Appendix A. Pasternack inversion between negative and positive radial moments

A.1 Premises and statement

Consider one electron bound to a fixed point nucleus of charge number Z > 0. It obeys the nonrelativistic Schrödinger equation with the Coulomb potential and no other interaction. Atomic units are used: ħ, the electron mass, the elementary charge and 4πε₀ equal 1, so that lengths are measured in Bohr radii a₀ and energies in hartrees.

A bound state is labelled by the principal quantum number n and the orbital quantum number l, which are integers with 0 ≤ l ≤ n − 1. Its energy is −Z²/(2n²), and its wave function is P(r)/r times a normalised spherical harmonic. The radial function P is taken real and satisfies

−(1/2) d²P/dr² + [l(l + 1)/(2r²) − Z/r] P = −[Z²/(2n²)] P,   ∫ P² dr = 1.   (A1)

All integrals in this appendix run from 0 to ∞. For integer s the radial moment of order s is

⟨r^s⟩ = ∫ r^s P² dr.   (A2)

The result to be proved is the Pasternack inversion relation. For every integer k with 0 ≤ k ≤ 2l,

⟨r^(−k−2)⟩ = (2Z/n)^(2k+1) [(2l − k)!/(2l + k + 1)!] ⟨r^(k−1)⟩,   (A3)

where both moments belong to the same state (n, l).

The proof has three parts. The radial equation first gives a recursion among three consecutive moments. An orthogonality property of the radial function then gives the case k = 0. Finally, the negative moments, multiplied by suitable weights, are shown to obey the same recursion in k as the positive moments, so that the case k = 0 propagates through the whole range.

A.2 Scaled radial function and existence of the moments

Introduce the variable x = 2Zr/n and write P(r) = (2Z/n)^(1/2) u(x). Then P² dr = u² dx, so u is normalised to 1 in x. A prime denotes d/dx. Dividing (A1) by −(1/2)(2Z/n)² removes Z from the equation and leaves

u″ = Q u,   Q(x) = l(l + 1)/x² − n/x + 1/4.   (A4)

Two abbreviations will be used:

λ = 2l + 1,   N = n − l − 1.

They satisfy λ ≥ 1, N ≥ 0 and 4l(l + 1) = λ² − 1. The substitution

u(x) = C x^(l+1) e^(−x/2) L(x),   (A5)

with a real normalisation constant C, turns (A4) into Laguerre's equation,

x L″ + (λ + 1 − x) L′ + N L = 0.

The bound state corresponds to its polynomial solution, the associated Laguerre polynomial of degree N and upper index λ. We fix this polynomial by the Rodrigues formula

L(x) = (1/N!) x^(−λ) e^x (d/dx)^N [x^(N+λ) e^(−x)].   (A6)

Two properties of L follow from (A6). First, its value at the origin comes from the term in which all N derivatives act on the power of x. Hence L(0) = (N + λ)!/(N! λ!), which is not zero. Second, for any polynomial g of degree less than N,

∫ x^λ e^(−x) L(x) g(x) dx = 0.   (A7)

To see this, insert (A6) and integrate by parts N times. Each boundary term contains the factor e^(−x) and at least λ + 1 powers of x, and so vanishes at both ends. The remaining integral contains the Nth derivative of g, which is zero.

By (A5), the radial probability density w = u² has the form

w(x) = x^(λ+1) e^(−x) (A + terms in x, x², …, x^(2N)),   A = C² L(0)² > 0.   (A8)

Define the scaled moments M(s) by

M(s) = ∫ x^s w dx,   so that   ⟨r^s⟩ = [n/(2Z)]^s M(s).   (A9)

Normalisation means M(0) = 1. The exponential in (A8) makes the integral converge at infinity for every s. Near the origin the integrand behaves as A x^(s+λ+1) with A > 0, so the integral is finite if and only if s + λ + 1 > −1. For integer s this condition reads

s ≥ −2l − 2.   (A10)

With s = −k − 2 it becomes k ≤ 2l. The range stated for (A3) therefore covers every finite moment of order −2 or lower.

A.3 Recursion among three consecutive moments

The moments are linear in w, so we first convert (A4) into a linear equation for w. Differentiating w = u² and replacing u″ by Qu gives

w′ = 2u u′,   w″ = 2(u′)² + 2Q w.

In the next derivative the first term yields 4u′u″ = 4Q u u′ = 2Q w′, and the second yields 2Q w′ + 2Q′w. Therefore

w‴ = 4Q w′ + 2Q′w.   (A11)

For any function f that is smooth on x > 0, form the combination

B = f w″ − f′w′ + f″w − 4Q f w.   (A12)

When B is differentiated, the terms in f′w″ and in f″w′ cancel in pairs. The rest can be grouped as

B′ = f (w‴ − 4Q w′ − 2Q′w) + (f‴ − 4Q f′ − 2Q′f) w,

and the first bracket vanishes by (A11). Now choose f = x^(s+1). With Q from (A4) and 4l(l + 1) = λ² − 1, the three pieces of the second bracket are

f‴ = s(s² − 1) x^(s−2),

4Q f′ = (s + 1) [(λ² − 1) x^(s−2) − 4n x^(s−1) + x^s],

2Q′f = −(λ² − 1) x^(s−2) + 2n x^(s−1).

Subtracting the second and third lines from the first gives

B′ = −[(s + 1) x^s − 2n(2s + 1) x^(s−1) + s(λ² − s²) x^(s−2)] w.   (A13)

To integrate (A13) we need B at both ends. By (A8), each of the four terms of (A12) is x^(s+λ) e^(−x) times a polynomial. Thus B vanishes at infinity for every s. At the origin the coefficients of x^(s+λ) in the four terms add up to

A [(λ + 1)λ − (s + 1)(λ + 1) + (s + 1)s − (λ² − 1)] = A s(s − λ),

so that

B = A s(s − λ) x^(s+λ) + higher powers of x.   (A14)

Hence B vanishes at the origin when s + λ > 0, that is, for integers s ≥ −2l. By (A10), the same condition makes M(s), M(s − 1) and M(s − 2) finite. The integral of (A13) then gives the Kramers–Pasternack recursion in scaled form:

(s + 1) M(s) − 2n(2s + 1) M(s − 1) + s(λ² − s²) M(s − 2) = 0,   s ≥ −2l.   (A15)

At s = 0 the coefficient of M(−2) is zero, and at s = −1 the coefficient of M(−1) is zero. The recursion therefore splits into two chains. The equations with s ≥ 0 connect M(−1), M(0), M(1) and the higher moments. Those with s ≤ −1 connect M(−2), M(−3) and the lower moments. No equation of the set links one chain to the other, and the link has to be derived separately.

A.4 The link between the chains: the case k = 0

By (A5), the first members of the two chains are

M(−1) = C² ∫ x^λ e^(−x) L² dx,   M(−2) = C² ∫ x^(λ−1) e^(−x) L² dx.

Both integrands occur in the derivative

(x^λ e^(−x) L²)′ = λ x^(λ−1) e^(−x) L² − x^λ e^(−x) L² + 2 x^λ e^(−x) L L′.

Integrate this identity from 0 to ∞. The left side gives zero, because x^λ e^(−x) L² vanishes at infinity and, since λ ≥ 1, also at the origin. The last term on the right gives zero as well. For N ≥ 1 the derivative L′ is a polynomial of degree N − 1, so (A7) applies with g = L′; for N = 0 the derivative itself is zero. Multiplying the two remaining terms by C² gives

λ M(−2) = M(−1).   (A16)

By (A9) this is ⟨r⁻²⟩ = (2Z/n) ⟨r⁻¹⟩/(2l + 1), which is (A3) for k = 0. For l = 0 the range of k has no other member and the proof is complete. In the next section we may thus take l ≥ 1.

A.5 Induction on k

For 0 ≤ k ≤ 2l define the weight

D(k) = (2l + k + 1)!/(2l − k)! = (λ − k)(λ − k + 1) ⋯ (λ + k).   (A17)

It is the product of 2k + 1 consecutive positive integers centred on λ. Passing from k − 1 to k adds the factor λ − k at one end and the factor λ + k at the other. Hence

D(0) = λ,   D(k) = (λ² − k²) D(k − 1) for 1 ≤ k ≤ 2l.   (A18)

Introduce one sequence for each chain:

p(k) = M(k − 1) for k ≥ 0,

q(k) = D(k) M(−k − 2) for 0 ≤ k ≤ 2l.

We shall show that p(k) = q(k) wherever both are defined. Equation (A16) states that p(0) = q(0).

For the upper chain, put s = k ≥ 0 in (A15). This gives

(k + 1) p(k + 1) = 2n(2k + 1) p(k) − k(λ² − k²) p(k − 1),   (A19)

where the last term is absent for k = 0.

For the lower chain, put s = −k − 1. The condition s ≥ −2l permits this for 0 ≤ k ≤ 2l − 1. The coefficients become s + 1 = −k, 2s + 1 = −(2k + 1) and s(λ² − s²) = −(k + 1)[λ² − (k + 1)²]. After rearrangement, (A15) reads

(k + 1)[λ² − (k + 1)²] M(−k − 3) = 2n(2k + 1) M(−k − 2) − k M(−k − 1).

Multiply this equation by D(k) and apply (A18) on both sides. On the left, [λ² − (k + 1)²] D(k) equals D(k + 1), which combines with M(−k − 3) into q(k + 1). In the first term on the right, D(k) M(−k − 2) is q(k). In the last term, for k ≥ 1, D(k) M(−k − 1) equals (λ² − k²) D(k − 1) M(−k − 1), which is (λ² − k²) q(k − 1). The result is

(k + 1) q(k + 1) = 2n(2k + 1) q(k) − k(λ² − k²) q(k − 1),   (A20)

again without the last term for k = 0.

Equations (A19) and (A20) have identical coefficients. At k = 0 they give p(1) = 2n p(0) and q(1) = 2n q(0), so p(1) = q(1). Suppose next that the sequences agree at k − 1 and at k, for some k with 1 ≤ k ≤ 2l − 1. The right sides of (A19) and (A20) are then equal, and since k + 1 is not zero, p(k + 1) = q(k + 1). By induction the sequences agree up to the index 2l:

M(−k − 2) = M(k − 1)/D(k),   0 ≤ k ≤ 2l.   (A21)

It remains to return from x to r. By (A9),

⟨r^(−k−2)⟩ = (2Z/n)^(k+2) M(−k − 2),   M(k − 1) = (2Z/n)^(k−1) ⟨r^(k−1)⟩.

When these are combined with (A21), the exponents k + 2 and k − 1 add up to 2k + 1, and 1/D(k) is the ratio of factorials in (A3). This proves (A3) for every bound state of (A1) and every integer k from 0 to 2l.

A.6 Explicit moments

The upper chain is fixed by the normalisation M(0) = 1. For s = 0, 1 and 2, equation (A15) reads

1 = 2n M(−1),

2M(1) = 6n − (λ² − 1) M(−1),

3M(2) = 10n M(1) − 2(λ² − 4).

Solving these in turn, with λ² = 4l(l + 1) + 1, gives

M(−1) = 1/(2n),   M(1) = 3n − l(l + 1)/n,   M(2) = 10n² + 2 − 6l(l + 1).

By (A9) the corresponding moments of r are

⟨r⁻¹⟩ = Z/n²,

⟨r⟩ = [3n² − l(l + 1)]/(2Z),

⟨r²⟩ = n² [5n² + 1 − 3l(l + 1)]/(2Z²).   (A22)

To invert them, take a factor 2 out of each of the 2k + 1 factors of D(k). The resulting 2^(2k+1) cancels the power of 2 in (A3). What remains in the denominator is a product of 2k + 1 factors, spaced by 1/2 and centred on l + 1/2. The cases k = 0, 1, 2 and 3 use ⟨r⁻¹⟩, ⟨r⁰⟩ = 1, ⟨r⟩ and ⟨r²⟩, respectively, and give

⟨r⁻²⟩ = Z²/[n³ (l + 1/2)],   l ≥ 0,   (A23)

⟨r⁻³⟩ = Z³/[n³ l (l + 1/2)(l + 1)],   l ≥ 1,   (A24)

⟨r⁻⁴⟩ = Z⁴ [3n² − l(l + 1)]/[2n⁵ (l − 1/2) l (l + 1/2)(l + 1)(l + 3/2)],   l ≥ 1,   (A25)

⟨r⁻⁵⟩ = Z⁵ [5n² + 1 − 3l(l + 1)]/[2n⁵ (l − 1)(l − 1/2) l (l + 1/2)(l + 1)(l + 3/2)(l + 2)],   l ≥ 2.   (A26)

Each restriction on l is the condition k ≤ 2l for integer l. For smaller l the moment diverges at the origin, by (A10).

A.7 Numerical illustration: ⟨r⁻⁵⟩ for hydrogen 3d

Take the 3d state of hydrogen under the premises of Section A.1, so that Z = 1, n = 3 and l = 2. The order −5 corresponds to k = 3, which lies within the range 0 ≤ k ≤ 2l = 4. The partner of ⟨r⁻⁵⟩ is therefore ⟨r²⟩, for which (A22) gives

⟨r²⟩ = 126 a₀².

The scale factor and the weight in (A3) are

(2Z/n)⁷ = (2/3)⁷ = 0.058528,   D(3) = 8!/1! = 40320.

With the unit of length restored, the scale factor carries a₀⁻⁷, and the inversion relation yields

⟨r⁻⁵⟩ = (0.058528) × 126/(40320) a₀⁻⁵ = 1.829 × 10⁻⁴ a₀⁻⁵.

The same moment can be integrated directly. The 3d state has N = 0, so L = 1 and the normalised density is w = x⁶ e^(−x)/6!. Euler's integral ∫ x^j e^(−x) dx = j! then gives M(s) = (6 + s)!/6! for integers s ≥ −6. In particular M(2) = 8!/6! and M(−5) = 1!/6!, whose ratio is D(3), as (A21) requires. By (A9) the direct value is ⟨r⁻⁵⟩ = (2/3)⁵/6! in atomic units, in agreement with the inversion:

⟨r⁻⁵⟩ = 1.829 × 10⁻⁴ a₀⁻⁵ = 440.8 nm⁻⁵.

Equal areas lie under the two curves, the integrands D(3) x⁻⁵ w and x² w of the 3d state (n = 3, l = 2), although the first peaks close to the nucleus, at x = 1, and the second far out, at x = 8. The common area is D(3) M(−5) = M(2) = 56, which is (A21) for k = 3. The inversion thus ties a moment dominated by the inner part of the density to one dominated by its outer part.

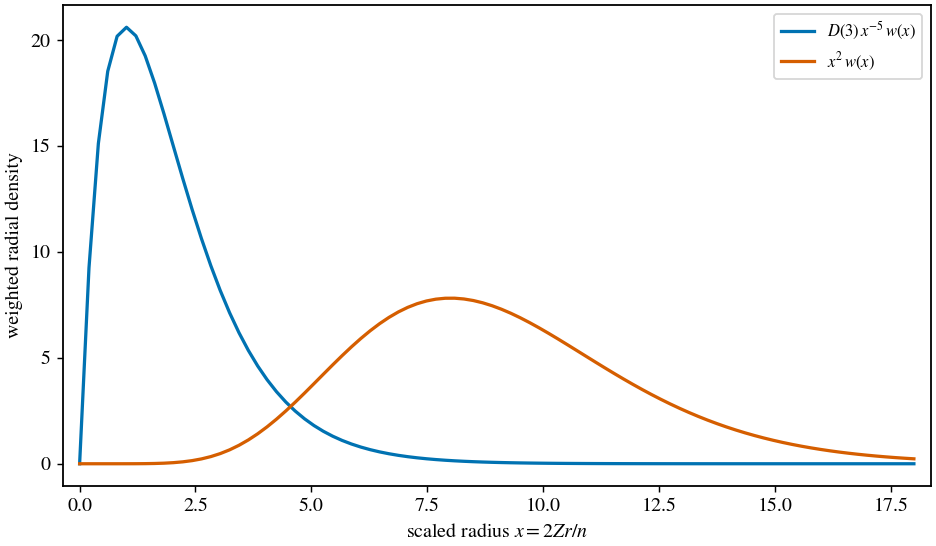

